# Do pressure, dilution or wall temperature change how much COF₂ turns into CF₄ and CO₂?

## Question

A closed chamber is filled with pure carbonyl fluoride at 1 mbar, and its walls are at 700 K. I let the disproportionation

$$2\,\mathrm{COF_2}\rightleftharpoons \mathrm{CO_2}+\mathrm{CF_4}$$

come to equilibrium. Which way, and how far, does the converted fraction move if I make one of these changes?

1. Raise the pressure to 1000 mbar.
2. Dilute each mole of COF₂ with 99 moles of argon.
3. Set the walls to 600 K or 800 K.
4. Dilute with CO₂ instead of argon.
5. Withdraw part of the CO₂ that forms.

Argon and CO₂ lower the initial mole fraction of COF₂ by the same factor, so should they not have the same effect? I have no thermochemical data, so a model calculation will do.

## Answer

For ideal gases, pressure and argon leave the conversion unchanged. Heating lowers it if the reaction is exothermic, adding CO₂ lowers it, and withdrawing CO₂ raises it. All five responses follow from one equilibrium condition.

### The reference state

Take an ideal gas mixture, uniform at the wall temperature, in which this reaction and no other comes to equilibrium. The walls neither take up nor release material. Start with $n_0$ moles of COF₂ and no products, and let $x$ be the fraction of the COF₂ converted:

$$n_{\mathrm{COF_2}}=n_0(1-x),\qquad n_{\mathrm{CO_2}}=n_{\mathrm{CF_4}}=\frac{n_0x}{2}.$$

The total amount $n$ does not depend on $x$, so the reaction leaves the pressure $P$ in the closed chamber constant.

Each gas has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, with partial pressure $p_i=Pn_i/n$ and standard pressure $p^\circ$ of 1000 mbar. The Gibbs energy of reaction is therefore

$$\mu_{\mathrm{CO_2}}+\mu_{\mathrm{CF_4}}-2\mu_{\mathrm{COF_2}}=RT\ln\frac{Q}{K},$$

where $K=\exp(-\Delta G^\circ/RT)$ and

$$Q=\frac{p_{\mathrm{CO_2}}\,p_{\mathrm{CF_4}}}{p_{\mathrm{COF_2}}^2}=\frac{n_{\mathrm{CO_2}}\,n_{\mathrm{CF_4}}}{n_{\mathrm{COF_2}}^2}=\frac{x^2}{4(1-x)^2}.\tag{1}$$

The reaction runs forward when $Q<K$ and backward when $Q>K$. Since $Q$ rises monotonically from zero to infinity on $0<x<1$, there is one equilibrium. Taking the positive square root of $Q=K$ gives

$$\boxed{x=\frac{2\sqrt K}{1+2\sqrt K}}\tag{2}$$

For numbers, assume a standard reaction enthalpy $\Delta H^\circ$ of −50 kJ/mol and a standard reaction entropy $\Delta S^\circ$ of −40 J/(mol K), both per mole of CF₄ formed and independent of temperature. These are model parameters, so the numerical results are the model's and not data on COF₂. Then

$$\ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}.\tag{3}$$

At 700 K this gives $K$ = 43.8 and $x$ = 0.9298, leaving an unconverted fraction of 0.0702.

### A rule for small changes

A disturbance can shift $K$, or it can shift $Q$ at fixed $x$. The conversion then moves to restore $\ln Q=\ln K$. From (1),

$$\frac{\partial\ln Q}{\partial x}=\frac2x+\frac2{1-x}=\frac{2}{x(1-x)},$$

so to first order

$$\delta x=\chi\left[\delta\ln K-(\delta\ln Q)_x\right],\qquad \chi=\frac{x(1-x)}{2}.\tag{4}$$

The factor $\chi$ is positive, and in the reference state it equals 0.0326. The bracket thus decides the sign of each response.

### 1. Raising the pressure

**Reasoning.** Two molecules become two molecules. Compression multiplies the numerator and denominator of $Q$ by the same factor, and $K$ contains no pressure. Both terms in the bracket vanish.

**Calculation.** Equation (2) gives the same $x$ at 1000 mbar as at 1 mbar. The residual partial pressure $(1-x)P$ grows in proportion to $P$, from 0.0702 mbar to 70.2 mbar.

To find the part played by ideality, relax it for this paragraph: give each gas the partial molar volume $RT/P+b_i$, with constant $b_i$. Integration over pressure adds $b_iP$ to $\mu_i$, which replaces $K$ in (2) by $K\exp(-\Delta b\,P/RT)$, where $\Delta b=b_{\mathrm{CO_2}}+b_{\mathrm{CF_4}}-2b_{\mathrm{COF_2}}$. Rule (4) becomes

$$\delta x=-\chi\,\frac{\Delta b\,\delta P}{RT}.$$

Compression now favours the side with the smaller volume. For an assumed $\Delta b$ of 50 cm³/mol, the whole pressure rise shifts $x$ by −2.8 × 10⁻⁵.

### 2. Diluting with argon

**Reasoning.** An inert gas enters the partial pressures through the common factor $P/n$, which has cancelled in (1). The conversion cannot respond, whether the argon is added at fixed volume or at fixed total pressure.

**Calculation.** With $d$ moles of argon per initial mole of COF₂, equation (2) still holds, and the mole fraction of COF₂ is

$$y=\frac{1-x}{1+d}.$$

For $d$ = 99 it falls from 0.0702 to 7.02 × 10⁻⁴. The amount of COF₂ in the chamber, $n_0(1-x)$, is the same as before.

### 3. Changing the wall temperature

**Reasoning.** Temperature acts through $K$; the accompanying pressure change has no effect, by case 1. Equation (3) gives $\mathrm d\ln K/\mathrm dT=\Delta H^\circ/RT^2$, so

$$\frac{\mathrm dx}{\mathrm dT}=\frac{x(1-x)}{2}\,\frac{\Delta H^\circ}{RT^2}.$$

The response has the sign of $\Delta H^\circ$. In the exothermic model the slope is −4.01 × 10⁻⁴ per kelvin, which predicts a shift of -0.0401 on heating to 800 K and of 0.0401 on cooling to 600 K.

**Calculation.** At 800 K, equations (3) and (2) give $K$ = 15.0 and $x$ = 0.8856. At 600 K they give $K$ = 183 and $x$ = 0.9644. The hotter chamber retains 3.21 times as much COF₂ as the cooler one.

### 4. Diluting with CO₂

**Reasoning.** Unlike argon, CO₂ appears in the numerator of $Q$. Adding $r$ moles per initial mole of COF₂ raises its amount from $n_0x/2$ to $n_0(x/2+r)$ and drives the reaction backward. For $r\ll x/2$ we have $(\delta\ln Q)_x=2r/x$, and (4) gives

$$\delta x=-(1-x)\,r.$$

The unconverted amount thus grows by the fraction $r$ to first order, whatever the value of $K$. For $r$ = 0.1 the predicted shift is -0.0070.

**Calculation.** The equilibrium condition is now $x(x+2r)=4(1-x)^2K$, or

$$\left(K-\frac14\right)x^2-2\left(K+\frac r4\right)x+K=0.$$

Its root between 0 and 1 is

$$x=\frac{K}{K+\frac14\left[r+\sqrt{r^2+4(1+2r)K}\right]}.\tag{5}$$

This reduces to (2) at $r=0$, decreases monotonically with $r$, and approaches $2(K/r)$ as $r\to\infty$. It still contains no pressure. Setting $x=1/2$ in the equilibrium condition shows that half the COF₂ survives at $r=K-1/4$, here 43.6.

For $r$ = 0.1, equation (5) gives $x$ = 0.9231. For $r$ = 99 it gives $x$ = 0.3609, so the chamber holds 9.10 times as much COF₂ as with the same dilution by argon. Because (1) is symmetric in the two products, adding CF₄ has the same effect.

Argon and CO₂, added in equal amounts, act quite differently, as the plot of conversion against the amount of diluent shows for 700 K and $K$ = 43.8. With argon the conversion stays at 0.9298 at every dilution. With CO₂ it hardly departs from that value while $r$ is small, but then falls through one half at $r$ = 43.6 and tends to zero.

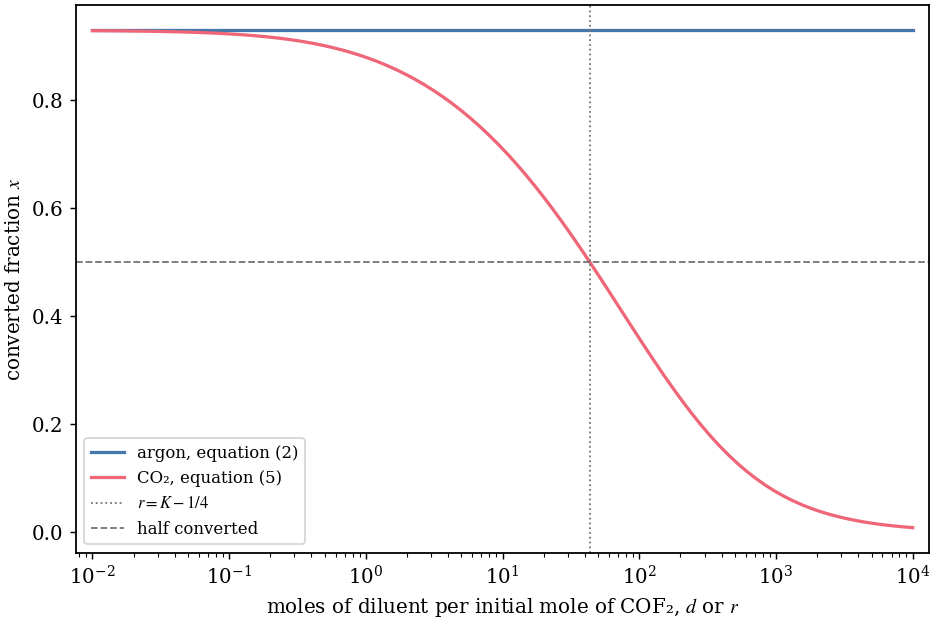

### 5. Withdrawing CO₂

**Reasoning.** Let a selective trap hold a fraction $w$ of all the CO₂ formed, while taking up neither of the other gases. This multiplies $Q$ by $1-w$ and drives the reaction forward. For small $w$, $(\delta\ln Q)_x=-w$, so $\delta x=\chi w$. For $w$ = 0.1 the predicted shift is 0.0033.

**Calculation.** The condition $(1-w)x^2=4(1-x)^2K$ gives

$$x=\frac{2\sqrt K}{\sqrt{1-w}+2\sqrt K},\qquad \frac{1-x}{x}=\frac{\sqrt{1-w}}{2\sqrt K}.$$

For $w$ = 0.1 the conversion is 0.9331, and for $w$ = 0.99 it is 0.9925. The square root limits the gain: leaving one part in 100 of the CO₂ in the gas lowers the ratio of unconverted to converted COF₂ by a factor of 10.

### The responses side by side

All entries refer to the ideal-gas model, with shifts measured from the reference conversion of 0.9298. A dash marks a change outside the small-$r$ or small-$w$ premise of the first-order rule.

| Change | First-order $\delta x$ | Full $\delta x$ | Unconverted fraction $1-x$ |
|---|---|---|---|
| Pressure to 1000 mbar | 0 | 0 | 0.0702 |
| Argon, $d$ = 99 | 0 | 0 | 0.0702 |
| Walls to 600 K | 0.0401 | 0.0346 | 0.0356 |
| Walls to 800 K | -0.0401 | -0.0442 | 0.1144 |
| CO₂ added, $r$ = 0.1 | -0.0070 | -0.0067 | 0.0769 |
| CO₂ added, $r$ = 99 | – | -0.5689 | 0.6391 |
| CO₂ withdrawn, $w$ = 0.1 | 0.0033 | 0.0034 | 0.0669 |
| CO₂ withdrawn, $w$ = 0.99 | – | 0.0627 | 0.0075 |